# An electron-hole pair after a sudden push

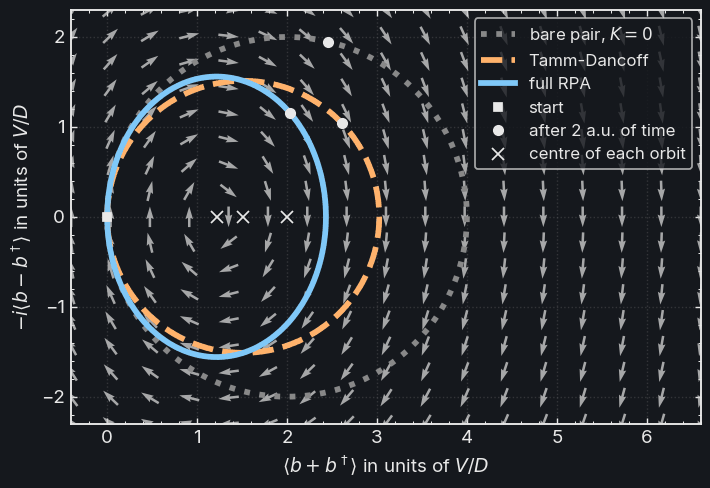

An electron is suddenly removed from a molecule, and the hole it leaves stays fixed. We follow one electron-hole pair excitation that responds, modelled as a single undamped boson mode created by $b^\dagger$. Its gap is $D=0.9$ hartree, its Coulomb self-interaction is $K$, and the hole pushes it with strength $V$. The horizontal coordinate $x$ measures the induced charge displacement and the vertical one, $y$, its conjugate momentum. In the full RPA, in the units of the axes and with $\hbar=1$,

$$\dot x=Dy,\qquad \dot y=2D-(D+2K)x.$$

**1. Around which cross do the arrows turn, and how large is $K$?**

Around the leftmost one, near $x=1.2$. There the push and the restoring force cancel, so $x=2D/(D+2K)$. This gives $1+2K/D\approx2/1.2\approx1.67$, hence $K\approx0.3$ hartree. The repulsion stiffens the pair, which therefore screens the hole less than a bare pair would, centred at $x=2$.

**2. Can the pair's frequency be found from the shape of the blue orbit alone, without a clock?**

Yes, once $D$ is known. The horizontal speed is greatest at the top of the orbit, where it equals $D$ times the half-height. For a harmonic motion it also equals the frequency $\Omega$ times the half-width. So $\Omega/D$ is half-height over half-width. Measure both: the square of their ratio should reproduce the 1.67 of question 1. Then $\Omega\approx0.9\sqrt{1.67}\approx1.16$ hartree.

**3. Climb from the white square to a height of about 1. Why does the blue curve stay so close to the dotted one, while the dashed one bends away?**

In the full RPA, $K$ acts only through the displacement, and at the start there is none. The pair sets off as if it were free: $\ddot x=D\dot y=2D^2$, without $K$.

Tamm-Dancoff drops the terms that create or destroy two bosons at once. What remains treats $x$ and $y$ alike, so its orbit is a circle and $\dot x=(D+K)y$. Now $\ddot x=2D(D+K)$ at the start: the interaction speeds up a pair that has not yet moved.

**4. After 2 a.u. of time (about 48 attoseconds), which is further right, the dot on the dashed orbit or the one on the dotted orbit? What does this say about the spectrum?**

The dashed one, although its orbit turns back at a much smaller $x$. Its initial acceleration is larger by $(D+K)/D\approx1.3$, and that lead has not yet been lost.

The initial acceleration measures excitation energy times transition strength. Relative to the bare pair's strength, the full RPA has strength $D/\Omega$ at energy $\Omega$, with product $D$, the same as for the bare pair. Tamm-Dancoff raises the energy to $D+K$ but leaves the strength at 1, so the product grows. This is a broken sum rule, visible here as a head start.